# Level shift and localisation in SIC-LSD: a two-site model of the MnO 3d shell

## Energy gain and level shift of one orbital

I write formulas in Hartree atomic units and omit correlation. For orthonormal occupied spin-orbitals with densities $\rho_\alpha$, the Perdew–Zunger self-interaction correction (SIC) to the local spin-density (LSD) functional is

$$E=E_{\rm LSD}-\sum_\alpha\delta[\rho_\alpha],\qquad \delta=U+E_x,$$

$$U=\frac12\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad E_x=-C\int\rho^{4/3}d^3r,\qquad C=\frac34\Big(\frac6\pi\Big)^{1/3}.$$

Here $U$ is the Hartree self-energy of one electron and $E_x$ its fully spin-polarised LSD exchange energy. A positive $\delta$ is an energy gain. The functional derivative of $-\delta$ is the extra potential acting on that orbital:

$$v_{\rm SIC}(\mathbf r)=-\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'+\frac43C\rho^{1/3}(\mathbf r).$$

I define a level as the expectation value of the orbital's own Hamiltonian. At fixed orbital shape it moves by

$$\Delta\varepsilon=\int\rho\,v_{\rm SIC}\,d^3r=-\Big(2U+\frac43E_x\Big)\equiv-S.\tag{1}$$

At occupation $f$ the correction is $-(f^2U+f^{4/3}E_x)$, so $-\delta$ is its value at $f=1$ and $-S$ is its slope there. Eliminating $E_x$ gives $S=\tfrac43\delta+\tfrac23U$: the shift survives even when the gain vanishes.

For the shape I take a nodeless Slater orbital of principal quantum number $\nu$ and exponent $\zeta$, with its density averaged over angles:

$$\rho=\frac{P(r)}{4\pi r^2},\qquad P(r)=\frac{(2\zeta)^{2\nu+1}}{(2\nu)!}\,r^{2\nu}e^{-2\zeta r}.$$

The shell theorem gives $U=\int_0^\infty dr\,r^{-1}P(r)\int_0^rP(r')\,dr'$, and $E_x$ is a gamma-function integral. With $a=(8\nu+1)/3$,

$$U=\frac{\zeta}{2\nu}\left[1-16^{-\nu}\binom{4\nu}{2\nu}\right],\qquad E_x=-\frac{2\zeta C\,\Gamma(a)\,(3/4)^a}{(4\pi)^{1/3}\,[(2\nu)!]^{4/3}}.$$

| Orbital | $U/\zeta$ | $E_x/\zeta$ | $\delta/\zeta$ | $S/\zeta$ | $S/\delta$ |
|---|---|---|---|---|---|
| 1s | 0.3125 | −0.2680 | 0.0445 | 0.268 | 6.02 |
| 3d | 0.1291 | −0.1122 | 0.0169 | 0.109 | 6.42 |
| 4f | 0.1005 | −0.08874 | 0.0117 | 0.0826 | 7.05 |

All four energies are proportional to $\zeta$, so the last column is independent of it. For 1s the gain is about six times smaller than the shift.

## The two-site model

Two sites are the fewest that allow hopping, so I put two equivalent Mn sites, A and B, in each of $K$ cells. Each site has $M=10$ d spin-orbitals, and I call each orbital-and-spin label a channel. Within a cell every channel has the Hamiltonian

$$h=\begin{pmatrix}0&-t\\-t&0\end{pmatrix},\qquad t>0.$$

There is no hopping between cells or between channels. My premises are these.

1. Each channel holds one electron per cell, giving $n=5$ d electrons per site. The Mn core and two further electrons per Mn, assigned to oxygen, are inert.
2. $E_{\rm LSD}$ is the sum of the expectation values of the fixed $h$ plus a function of the site charges, with no spin-polarisation energy. All states compared have the same site charges, so I drop that function.
3. The site orbitals are orthonormal and rigid, with the spherical 3d density above. In the correction I drop the overlap of densities and the Coulomb terms between different sites.

From here on $U$, $E_x$, $\delta$ and $S$ denote the values for one site orbital. By premise 3, an orbital with weights $w_i$ on the sites, $\sum_iw_i=1$, gains

$$\delta[w]=U\sum_iw_i^2+E_x\sum_iw_i^{4/3}.\tag{2}$$

**Band electrons.** The eigenvalues of $h$ are $\mp t$. The bonding orbitals of the $K$ cells are degenerate, so I can combine them into Bloch sums with $w_i=1/(2K)$ at no cost in hopping energy. Then

$$\delta[w]=\frac{U}{2K}+\frac{E_x}{(2K)^{1/3}}\longrightarrow0\qquad(K\to\infty),$$

and the level shift vanishes with it. I take this limit, in which both the energy per electron and the level are $-t$.

No other combination of bonding orbitals does better. Each has $w_i\le\tfrac12$, and the 3d values satisfy $2^{-2/3}U+E_x<0$. Hence $\delta[w]=\sum_iw_i^{4/3}(Uw_i^{2/3}+E_x)$ cannot be positive.

**Localised electrons.** An orbital confined to one site has $\langle h\rangle=0$. Its energy is $-\delta$, and by (1) its level is $-S$.

**Competition.** I localise $k$ spin-up channels on A and $k$ spin-down channels on B, leaving the other $10-2k$ channels in Bloch sums. Every site keeps five d electrons, and the energy per site is

$$E(k)=-k\delta-(5-k)\,t,\qquad k=0,\dots,5.\tag{3}$$

This is linear in $k$, so the minimum is at $k=5$ for $\delta>t$ and at $k=0$ for $\delta<t$. The shift $S$ does not enter the comparison.

I define the valence as the number of electrons per atom that are neither in the core nor localised:

$$N_{\rm val}=Z-N_{\rm core}-N_{\rm SIC},\qquad N_{\rm SIC}=k.$$

Manganese has atomic number 25, and its core, 1s to 3p, holds 18 electrons. The localised state therefore has valence 2, that of Mn²⁺ with a d⁵ shell. The band state has valence 7, because its five d electrons count as valence electrons.

## Comparison with the Friedel band

The general criterion uses a constant density of states $M/W$ per site between $-W/2$ and $W/2$, with $M=10$ for d and $M=14$ for f states. With $n$ electrons the Fermi level is $\varepsilon_F=W(n/M-\tfrac12)$, and

$$E_{\rm band}=\frac MW\int_{-W/2}^{\varepsilon_F}\varepsilon\,d\varepsilon=-\frac{W\,n(M-n)}{2M}.\tag{4}$$

Localising all $n$ electrons at the band centre gives up this energy and gains $n\delta$. Under premises 2 and 3, with the orbital of the shell concerned, the fully localised state lies below the band state when

$$\delta>\frac{W(M-n)}{2M}.\tag{5}$$

The centres of gravity of the lower and upper halves of this band lie at $\mp W/4$. Identifying them with my two levels fixes $t=W/4$. Then $E(0)=-5W/4$ equals (4) for $n=5$, $M=10$, and $\delta>t$ is identical to (5). The two-site model is thus the half-filled case of the general statement, with critical width $W_c=4\delta$. For an f⁷ shell, (5) gives the same expression with the 4f value of $\delta$. At other fillings $W_c=2M\delta/(M-n)$, which rises with $n$ at fixed positive $\delta$.

## Numbers

I assume an exponent of 2.5 per bohr and two band widths, 3 eV and 6 eV, so the results are the model's and not those of real MnO. The 3d orbital has $U$ = 8.78 eV and $E_x$ = −7.63 eV. These give $\delta$ = 1.15 eV, $S$ = 7.39 eV and $W_c$ = 4.60 eV.

| $W$ (eV) | $t$ (eV) | $E(0)$ (eV) | $E(5)$ (eV) | $N_{\rm SIC}$ | Valence |
|---|---|---|---|---|---|
| 3 | 0.750 | −3.75 | −5.75 | 5 | 2 |
| 6 | 1.50 | −7.50 | −5.75 | 0 | 7 |

In the second row the localised level, −7.39 eV, lies below the bonding level, −1.50 eV, yet the band state has the lower total energy. Comparing levels, through $S>t$, would put the critical width at 29.6 eV, too large by the factor $S/\delta$.

## Dependence on confinement and on orbital shape

I now let each localised orbital place a weight $q<\tfrac12$ on the other site of its cell. The two spins leak in opposite directions, so the site charges are unchanged. By (2) the energy per electron is

$$e(q)=-2t\sqrt{q(1-q)}-\delta(q),$$

$$\delta(q)=U\big[(1-q)^2+q^2\big]+E_x\big[(1-q)^{4/3}+q^{4/3}\big].$$

For small $q$,

$$e(q)=-\delta-2t\sqrt q+Sq+O(q^{4/3}).$$

The level shift reappears as the cost per unit of leaked weight. The square-root term makes a small leak favourable for any $t>0$, so $\delta>t$ is sufficient for localisation but not necessary. Some member of this family lies below the band energy $-t$ when

$$t<t^*=\max_{0\le q<1/2}\frac{\delta(q)}{1-2\sqrt{q(1-q)}}.$$

The maximum is at $q$ = 0.019 and gives $4t^*$ = 5.38 eV, which is 17 percent above $W_c$. This width still lies between the two assumed ones, so both valences in the table stand.

The plot below shows $e(q)+t$, the energy per electron measured from the band state, for the spherical 3d density with $\zeta$ = 2.5 per bohr and four widths $W=4t$. At $W_c$ the confined orbital ($q=0$) ties with the band state and a small leak takes it lower, while at $4t^*$ the curve only touches zero, at $q$ = 0.019. The minimum lies below the band energy for $W$ = 3 eV and above it for $W$ = 6 eV.

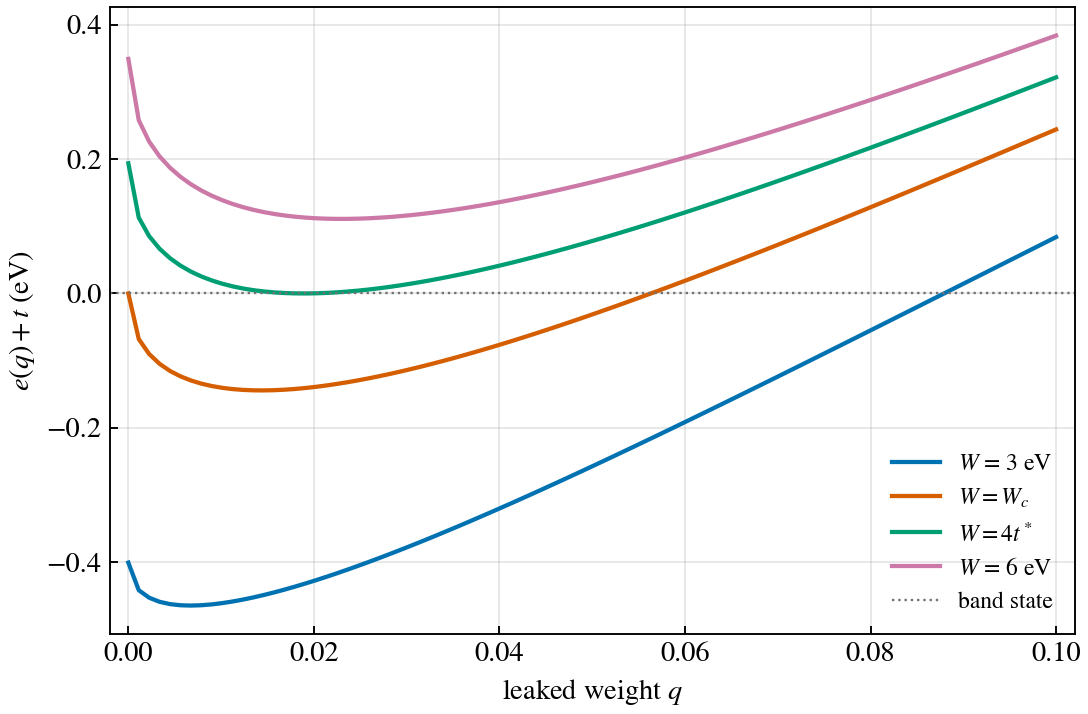

Finally I replace the spherical density of a confined orbital by that of a real $d_{xy}$ orbital, multiplying it by $g=\tfrac{15}{4}\sin^4\theta\,\sin^2 2\varphi$. This multiplies $E_x$ by the angular mean of $g^{4/3}$, which is 1.243. The multipole expansion of the Coulomb kernel gives

$$U_{xy}=U+\frac{2}{49}\big(F^{(2)}+F^{(4)}\big),\qquad F^{(\lambda)}=\iint P(r)P(r')\frac{r_<^\lambda}{r_>^{\lambda+1}}\,dr\,dr',$$

where $r_<$ and $r_>$ are the smaller and larger of the two radii. The shift becomes $S_{xy}$ = 6.16 eV, still more than three quarters of $S$. The gain becomes $\delta_{xy}$ = −0.081 eV, which is negative and satisfies (5) at no band width. In this model without correlation, the level is lowered for both shapes, whereas the gain is positive for the spherical density and negative for $d_{xy}$.